# Toughness of an open-cell low-permittivity dielectric

An open-cell dielectric is a network of solid struts with connected, empty pores between them. Its relative density $D$ is the volume fraction of solid, so its porosity is $1-D$. The solid has Young's modulus $E_s$ and tensile strength $s$. The network has Young's modulus $E$, fracture toughness $K_c$ (the critical stress intensity factor) and fracture energy $G_c$ (the work per unit area of crack plane, pores included).

The results hold for a model network defined by five assumed premises.

1. **Geometry.** Each cubic cell of edge $L$ contains three struts of length $L$ and square section $t \times t$. The struts are treated as slender, so their volumes are added without subtracting the overlap at junctions.
2. **Load path.** A tensile stress $\sigma$ sends a force $F=\sigma L^2$ through each cell. This force acts across one strut, whose ends shift sideways relative to each other without rotating. The shift $\delta$ is the elongation of the cell.
3. **Bending.** The struts are linear elastic Euler–Bernoulli beams with small deflections. Their stretching and shear deformation are set to zero.
4. **Strength.** A strut breaks when its largest tensile stress reaches $s$, which is independent of $t$ and $L$.
5. **Continuum.** On scales large compared with $L$, the network is an isotropic, linear elastic solid whose Poisson ratio $\nu$ is independent of $D$. Cracks are large compared with $L$ and open in tension (mode I) under plane strain.

## Problem 1. Density and permittivity

*Express the strut thickness through $D$ and $L$. Bound the relative permittivity $k$ of the network when the solid has relative permittivity $k_s$.*

**Solution.** A cell of volume $L^3$ holds a solid volume $3t^2L$, so

$$D=3\left(\frac{t}{L}\right)^2, \qquad t=L\sqrt{\frac{D}{3}}. \tag{1}$$

Each power of $t/L$ in a mechanical property therefore contributes half a power of $D$.

For a mixture of linear, lossless dielectrics, Wiener's upper bound is the volume-weighted mean of the permittivities. With relative permittivity 1 in the pores,

$$k\le 1+D\,(k_s-1). \tag{2}$$

For $k_s>1$, removing solid lowers this bound. The bound contains no cell size, so $L$ can be varied without changing it.

## Problem 2. One bent strut

*Find the end shift and the largest stress of a strut that carries a transverse force $F$.*

**Solution.** Let $x$ run along the strut from $0$ to $L$, and let $y$ be the distance from the neutral plane. The second moment of the section is

$$I=\int_{-t/2}^{t/2} t\,y^2\,dy=\frac{t^4}{12}.$$

The deflection $w(x)$, counted along the force, obeys $E_sI\,w''=M$, where $M$ is the bending moment. The shear force is constant, so $M$ is linear in $x$ with slope $-F$. Neither end rotates, so the integral of $M$ over the length vanishes. These two conditions give

$$M(x)=F\left(\frac{L}{2}-x\right).$$

Integrating twice with $w(0)=w'(0)=0$ yields

$$w(x)=\frac{F\,(3Lx^2-2x^3)}{12E_sI}, \qquad \delta=w(L)=\frac{FL^3}{E_st^4}. \tag{3}$$

The bending stress has magnitude $|My|/I$. It peaks at the ends, where $|M|=FL/2$, and at the surfaces, where $|y|=t/2$. One surface is in tension there, with

$$\sigma_{\max}=\frac{FL}{2}\,\frac{t}{2}\,\frac{12}{t^4}=\frac{3FL}{t^3}. \tag{4}$$

At a given length, the stiffness of a strut thus scales as $t^4$ and its breaking force as $t^3$.

## Problem 3. Modulus and strength of the network

*Find $E$, the breaking stress $\sigma_c$ of the uncracked network, and its breaking strain.*

**Solution.** The stress is $F/L^2$ and the strain is $\delta/L$. Their ratio, from (3) and (1), is

$$E=E_s\left(\frac{t}{L}\right)^4=\frac{1}{9}E_sD^2. \tag{5}$$

Setting $\sigma_{\max}=s$ in (4) gives the breaking force of a strut,

$$F_c=\frac{st^3}{3L}. \tag{6}$$

Dividing by the cell face $L^2$ gives

$$\sigma_c=\frac{s}{3}\left(\frac{t}{L}\right)^3=\frac{s\,D^{3/2}}{9\sqrt3}. \tag{7}$$

The breaking strain is $\sigma_c/E=s/(E_s\sqrt{3D})$. A lighter network breaks at a lower stress but at a larger strain. At a given $D$, neither $E$ nor $\sigma_c$ depends on the cell size.

## Problem 4. The strut at a crack tip

*A crack carries a stress intensity factor $K$. Find the value $K_c$ at which it advances.*

**Solution.** In linear elastic fracture mechanics, the singular opening stress at a distance $r$ ahead of the tip is

$$\sigma(r)=\frac{K}{\sqrt{2\pi r}}.$$

To connect this field to the struts, we assume that the tip lies at a cell boundary and that each cell near it carries the integral of $\sigma(r)$ over its own face. The first cell spans $0<r<L$ and has width $L$ along the crack front. Its force is

$$F_1=L\int_0^L\frac{K\,dr}{\sqrt{2\pi r}}=\sqrt{\frac{2}{\pi}}\,K L^{3/2}. \tag{8}$$

The same integral over the $n$-th cell gives $F_n=F_1/(\sqrt n+\sqrt{n-1})$, which decreases with $n$. The first strut therefore breaks first. The tip then moves forward by $L$, and at the same $K$ the next strut receives the same force. The condition $F_1=F_c$ thus describes continued growth.

Combining (8) with $F_c=\sigma_cL^2$ and (7) gives

$$K_c=\sigma_c\sqrt{\frac{\pi L}{2}}=\frac19\sqrt{\frac{\pi}{6}}\;s\sqrt{L}\,D^{3/2}. \tag{9}$$

The factor $D^{3/2}$ comes from the bending strength. The factor $\sqrt L$ comes from the crack field: a larger cell averages the singular stress over a longer distance and carries a lower mean stress at the same $K$.

## Problem 5. Fracture energy

*Find $G_c$, relate it to the energy stored in one strut, and show how it depends on the numerical factors of the cell.*

**Solution.** Under premise 5, Irwin's relation reads $G_c=(1-\nu^2)K_c^2/E$. The square of (9) contains $D^3$ and the modulus (5) contains $D^2$, so one power of $D$ remains:

$$G_c=\frac{\pi(1-\nu^2)}{54}\,\frac{s^2LD}{E_s}. \tag{10}$$

At the breaking load, the stress in the strut has magnitude $s\,|1-2x/L|\,|2y/t|$. The square of each of the two linear factors averages to $1/3$, so the mean square stress is $s^2/9$. The stored elastic energy is

$$U=\frac19\,\frac{s^2}{2E_s}\,t^2L=\frac{s^2DL^3}{54E_s}.$$

Comparison with (10) gives

$$G_c=\pi(1-\nu^2)\,\frac{U}{L^2}.$$

The fracture energy is thus a fixed multiple of the energy per unit area in one layer of cells at its breaking load. The energy density of the solid supplies $s^2/E_s$, and the solid volume per unit area of the layer supplies $LD$.

Now take another bending cell, with $D=c_1(t/L)^2$, $\delta=c_2FL^3/(E_st^4)$ and $\sigma_{\max}=c_3FL/t^3$, where the three coefficients are constants. The same steps give

$$E=\frac{E_sD^2}{c_1^2c_2}, \qquad K_c=\sqrt{\frac{\pi}{2}}\,\frac{s\sqrt L\,D^{3/2}}{c_3\,c_1^{3/2}}, \qquad G_c=\frac{\pi(1-\nu^2)c_2}{2c_1c_3^2}\,\frac{s^2LD}{E_s}.$$

The coefficients change the prefactors and leave the exponents unchanged. Our cell has $c_1=3$, $c_2=1$ and $c_3=3$.

## Problem 6. The role of cell size

*(a) Find the scaling when the density is lowered at fixed strut thickness. (b) Cutting the solid costs a work $\Gamma_s$ per unit section, both new surfaces included. Find the cell sizes for which (10) supplies this work.*

**Solution.** (a) The exponents of $D$ in (9) and (10) refer to fixed $L$, where the density is lowered by thinning the struts. At fixed $t$ the cells grow instead, with $L=t\sqrt{3/D}$ from (1). Substitution gives

$$K_c\propto s\sqrt t\,D^{5/4}, \qquad G_c\propto\frac{s^2t\,D^{1/2}}{E_s}. \tag{11}$$

The modulus follows (5) on both routes. For the same reduction in density, enlarging the cells therefore loses less toughness than thinning the struts.

(b) The crack cuts one section $t^2$ in each area $L^2$ of its plane. This costs $\Gamma_st^2/L^2=\Gamma_sD/3$ per unit area. Energy conservation requires $G_c\ge\Gamma_sD/3$. The density cancels when (10) is inserted, leaving

$$L\ge L_{\min}=\frac{18\,E_s\Gamma_s}{\pi(1-\nu^2)\,s^2}. \tag{12}$$

For smaller cells, the strength criterion would let the crack advance with less energy than its new surfaces require. Condition (12) therefore joins the five premises as a condition on (9) and (10).

## Problem 7. Cracking of a film

*A film of thickness $h\gg L$ is bonded to a thick elastic substrate and carries an equal biaxial tension $\sigma_f$. Find the thickness above which a channel crack can run, first at a given stress and then at a given mismatch strain.*

**Solution.** A channel crack cuts through the film thickness and extends along the film. By linear elasticity and dimensional analysis, its steady-state energy release rate has the form

$$G_{\mathrm{ch}}=Z\,\frac{(1-\nu^2)\,\sigma_f^2\,h}{E}.$$

The dimensionless factor $Z$ contains the elastic constraint of the substrate, and we assume that it is the same for all films compared. Setting $G_{\mathrm{ch}}=G_c$ gives the critical thickness

$$h_c=\frac{K_c^2}{Z\sigma_f^2}. \tag{13}$$

At a given stress, $h_c$ is proportional to $LD^3$.

If the substrate instead imposes an equal biaxial mismatch strain $\varepsilon_m$, Hooke's law gives $\sigma_f=E\varepsilon_m/(1-\nu)$. With (5) and (9), equation (13) becomes

$$h_c=\frac{\pi(1-\nu)^2}{6Z}\left(\frac{s}{E_s\varepsilon_m}\right)^2\frac{L}{D}. \tag{14}$$

At a given strain, $h_c$ is proportional to $L/D$. The driving force then falls as $D^2$ while the fracture energy falls as $D$, so the lighter film can be thicker before a channel runs.

## Problem 8. A silica xerogel

*Model a silica xerogel of relative density 0.3 with these assumed round parameters:*

- *solid modulus $E_s$ = 70 GPa and strut strength $s$ = 7 GPa;*
- *cell size $L$ = 10 nm and network Poisson ratio $\nu$ = 0.2;*
- *work of separation $\Gamma_s$ = 1 J/m² and solid permittivity $k_s$ = 4;*
- *mismatch strain $\varepsilon_m$ = 0.01 and channel factor $Z$ = 2.*

*Find its modulus, toughness, fracture energy and critical film thickness. Then lower the density to 0.2 by each route of Problem 6. All results are those of the model with these parameters.*

**Solution.** Equation (1) gives $t$ = 3.16 nm, so $L/t$ = 3.16. Three struts crossing at one junction share a cube $t^3$, which premise 1 counts three times. The excess $2t^3$ is a fraction $2t/(3L)$ of the counted volume, here 21%.

Equation (12) gives $L_{\min}$ = 8.53 nm, so the assumed cell size meets the energy condition.

From (5), the modulus is 0.700 GPa. From (7), the uncracked network breaks at 73.8 MPa, which corresponds to a strain of 0.105. Equations (9) and (10) give a toughness of **0.00925 MPa·m$^{1/2}$** and a fracture energy of **0.117 J/m²**. Of this energy, 0.100 J/m² is the work of cutting the struts.

The mismatch strain produces a film stress of 8.75 MPa. By (13), a channel crack can run in a film thicker than 559 nm.

The table compares this network with the two lighter ones. In the row for equal stress, all three films carry 8.75 MPa.

| Quantity | Starting network | Thinner struts, same $L$ | Larger cells, same $t$ |
|---|---|---|---|
| $D$ | 0.3 | 0.2 | 0.2 |
| $L$ (nm) | 10 | 10 | 12.2 |
| $t$ (nm) | 3.16 | 2.58 | 3.16 |
| Upper bound on $k$ | 1.90 | 1.60 | 1.60 |
| $E$ (GPa) | 0.700 | 0.311 | 0.311 |
| $K_c$ (MPa·m$^{1/2}$) | 0.00925 | 0.00503 | 0.00557 |
| $G_c$ (J/m²) | 0.117 | 0.0782 | 0.0958 |
| $h_c$ at equal stress (nm) | 559 | 165 | 203 |
| $h_c$ at equal strain (nm) | 559 | 838 | 1030 |

Each critical thickness in the table exceeds ten cell sizes. Lowering the permittivity bound from 1.90 to 1.60 costs 56% of the modulus on either route. Thinning the struts costs 46% of the toughness and 33% of the fracture energy, while enlarging the cells costs 40% and 18%. On both routes, the critical thickness of the model xerogel falls if the film stress is held fixed and rises if the mismatch strain is held fixed.

Which matters more for the cracking of a lighter film, the route to lower density or the way the film is loaded? The plot shows $h_c$ as the density is lowered from 0.3 by thinning the struts at $L$ = 10 nm or enlarging the cells at $t$ = 3.16 nm, with either the stress held at 8.75 MPa or the mismatch strain held at 0.01. The loading decides the direction of the change, since $h_c$ falls as $D^3$ (thinner struts) or $D^{5/2}$ (larger cells) at equal stress but rises as $D^{-1}$ or $D^{-3/2}$ at equal strain, while the route has a smaller effect, with larger cells allowing the thicker film in both cases.

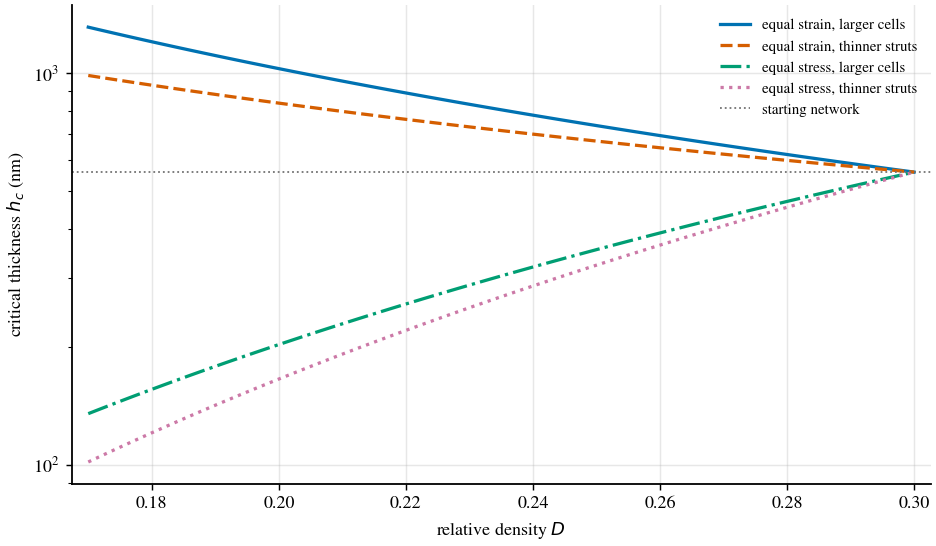

